\section*{Worked problem: input offset of a DRAM sense pair}

\subsection*{Problem}

A DRAM sense amplifier is modelled by two nominally identical n-channel transistors with high-k metal gates and a common source. Each has channel width $W=1\,\mu\mathrm{m}$ and length $L=0.1\,\mu\mathrm{m}$. The mean gate overdrive at the sensing instant is $V_{\mathrm{ov}}=0.2\,\mathrm{V}$, the same for all pairs.

The threshold differences within pairs have the area coefficient $A_{VT}=1.5\,\mathrm{mV}\,\mu\mathrm{m}$. For the relative differences in current factor, the assumed coefficient is $A_\beta=1\,\%\,\mu\mathrm{m}$. Both coefficients refer to the difference between two transistors, not to the spread of one transistor. The two differences are independent, Gaussian and of zero mean.

The bit lines apply a differential signal $V_{\mathrm{sig}}=25\,\mathrm{mV}$ to the gates. The sign of the resulting drain-current difference sets the decision.

\begin{enumerate}
\item Find the standard deviation of the input offset.
\item Find the fraction of pairs that misread the signal.
\item At the same $L$ and $V_{\mathrm{ov}}$, find the width that lowers this fraction to 1 per billion.
\end{enumerate}

\subsection*{Solution}

\paragraph{Offset of one pair.}
Let both transistors conduct in saturation and obey the square law without channel-length modulation,
\begin{equation}
I_i=\frac{\beta_i}{2}\,(V_{Gi}-V_S-V_{Ti})^2,\qquad i=1,2 .
\end{equation}
Write the differences as $t=V_{T1}-V_{T2}$ and $b=(\beta_1-\beta_2)/\beta$, where $\beta$ is the mean current factor of the pair. Then $\beta_{1,2}=\beta(1\pm b/2)$. With the differential input $v=V_{G1}-V_{G2}$, the two overdrives are $V_{\mathrm{ov}}\pm(v-t)/2$.

The input offset $v_{\mathrm{os}}$ is defined as the value of $v$ at which $I_1=I_2$. Taking the positive square root of both currents gives
\begin{equation}
\sqrt{1+\frac b2}\left(V_{\mathrm{ov}}+\frac{v_{\mathrm{os}}-t}{2}\right)
=\sqrt{1-\frac b2}\left(V_{\mathrm{ov}}-\frac{v_{\mathrm{os}}-t}{2}\right).
\end{equation}
This equation is linear in $v_{\mathrm{os}}$. Its solution is
\begin{equation}
v_{\mathrm{os}}=t-\frac{V_{\mathrm{ov}}\,b}{1+\sqrt{1-b^2/4}}
=t-\frac{V_{\mathrm{ov}}}{2}\,b-\frac{V_{\mathrm{ov}}}{32}\,b^3+\dots
\end{equation}
A higher threshold in transistor 1 must be offset by a higher gate voltage there, whereas a larger current factor calls for a lower one. To first order in the mismatches,
\begin{equation}
v_{\mathrm{os}}=t-\frac{V_{\mathrm{ov}}}{2}\,b .
\end{equation}

\paragraph{Variance over many pairs.}
The area coefficients are defined by
\begin{equation}
\sigma_t^2=\frac{A_{VT}^2}{WL},\qquad
\sigma_b^2=\frac{A_\beta^2}{WL}.
\end{equation}
Since $t$ and $b$ are independent, their covariance vanishes and the variances of the two terms add:
\begin{equation}
\sigma_{\mathrm{os}}^2=\frac{1}{WL}\left[A_{VT}^2+\left(\frac{V_{\mathrm{ov}}}{2}\right)^2A_\beta^2\right].
\end{equation}

\paragraph{1. Standard deviation.}
The threshold contribution is
\begin{equation}
\sigma_t=\frac{1.5\,\mathrm{mV}\,\mu\mathrm{m}}
{\sqrt{(1\,\mu\mathrm{m})(0.1\,\mu\mathrm{m})}}
=4.74\,\mathrm{mV}.
\end{equation}
The relative current-factor difference has $\sigma_b=3.16\,\%$, which contributes
\begin{equation}
\frac{V_{\mathrm{ov}}}{2}\,\sigma_b
=\frac{0.2\,\mathrm{V}}{2}\times 3.16\,\%
=3.16\,\mathrm{mV}.
\end{equation}
Adding in quadrature,
\begin{equation}
\sigma_{\mathrm{os}}
=\sqrt{(4.74\,\mathrm{mV})^2+(3.16\,\mathrm{mV})^2}
=5.70\,\mathrm{mV}.
\end{equation}
Threshold mismatch supplies 69.2\,\% of the variance. For $b=\sigma_b$, the cubic term dropped from the offset has magnitude $0.198\,\mu\mathrm{V}$.

\paragraph{2. Misread fraction.}
Take the signal as $v=+V_{\mathrm{sig}}$. Raising $v$ at fixed $V_{\mathrm{ov}}$ increases $I_1$ and decreases $I_2$, so $I_1>I_2$ when $v>v_{\mathrm{os}}$. A pair therefore misreads the signal when $v_{\mathrm{os}}>V_{\mathrm{sig}}$. The first-order offset is a linear combination of independent Gaussian variables and is itself Gaussian, so
\begin{equation}
p=\frac12\,\mathrm{erfc}\!\left(\frac{V_{\mathrm{sig}}}{\sqrt2\,\sigma_{\mathrm{os}}}\right).
\end{equation}
Here $V_{\mathrm{sig}}/\sigma_{\mathrm{os}}=(25\,\mathrm{mV})/(5.70\,\mathrm{mV})=4.39$, and the misread fraction is 5.79 per million pairs. The zero-mean Gaussian is symmetric, so the opposite signal polarity gives the same fraction.

\paragraph{3. Required width.}
Let $z$ be the ratio $V_{\mathrm{sig}}/\sigma_{\mathrm{os}}$ that meets the target. Solving $\tfrac12\,\mathrm{erfc}(z/\sqrt2)=p$ for the target fraction gives $z=6.00$. The permitted standard deviation is
\begin{equation}
\sigma_{\mathrm{max}}=\frac{V_{\mathrm{sig}}}{z}
=\frac{25\,\mathrm{mV}}{6.00}=4.17\,\mathrm{mV}.
\end{equation}
Solving the variance formula for the width,
\begin{equation}
W'=\frac{A_{VT}^2+(V_{\mathrm{ov}}/2)^2A_\beta^2}{L\,\sigma_{\mathrm{max}}^2}
=\frac{3.25\,\mathrm{mV}^2\,\mu\mathrm{m}^2}
{(0.1\,\mu\mathrm{m})(4.17\,\mathrm{mV})^2}
=1.87\,\mu\mathrm{m}.
\end{equation}
The width must grow by the factor $W'/W=(\sigma_{\mathrm{os}}/\sigma_{\mathrm{max}})^2=1.87$. With $\beta\propto W/L$, the drain current at the fixed overdrive grows by the same factor. These numbers belong to the model with the assumed $A_\beta$.

Finding the required width amounts to following the misread fraction $p$ down to the target as $W$ increases, plotted here for $L=0.1\,\mu\mathrm{m}$, $V_{\mathrm{ov}}=0.2\,\mathrm{V}$ and $V_{\mathrm{sig}}=25\,\mathrm{mV}$. With both mismatches included, the curve meets the target at $W'=1.87\,\mu\mathrm{m}$. With threshold mismatch alone ($A_\beta=0$), $p$ is lower at every width shown and the target is reached in a narrower transistor.

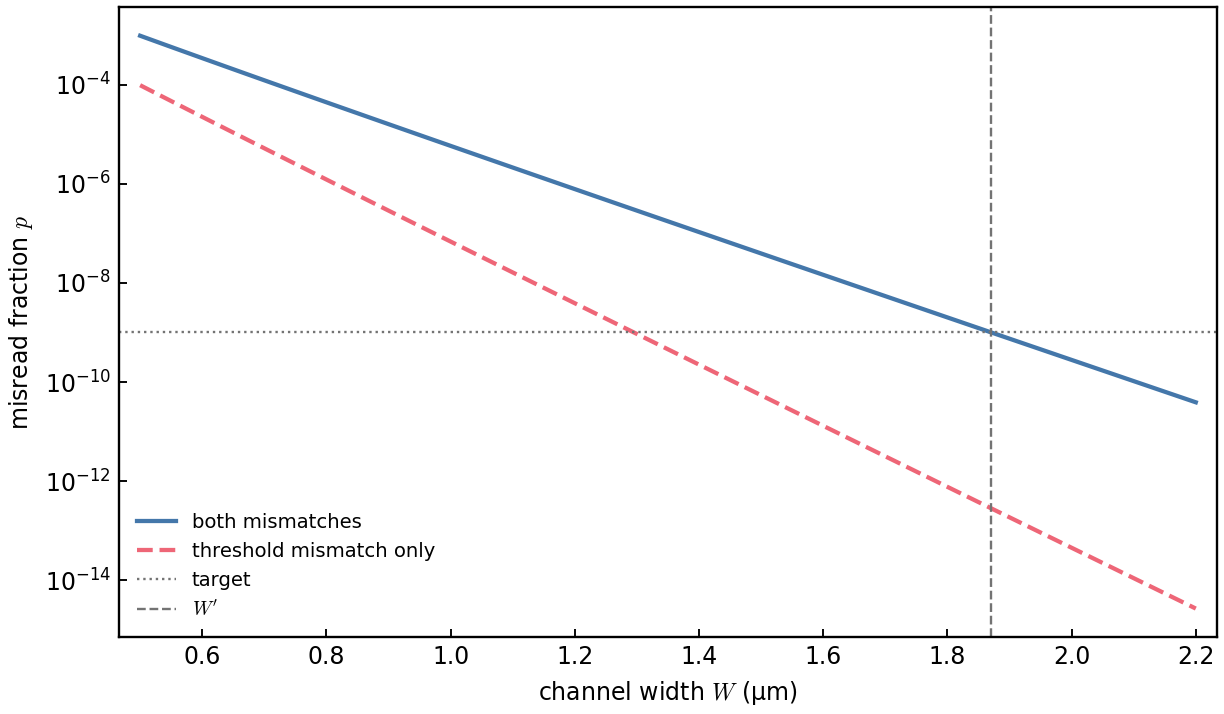

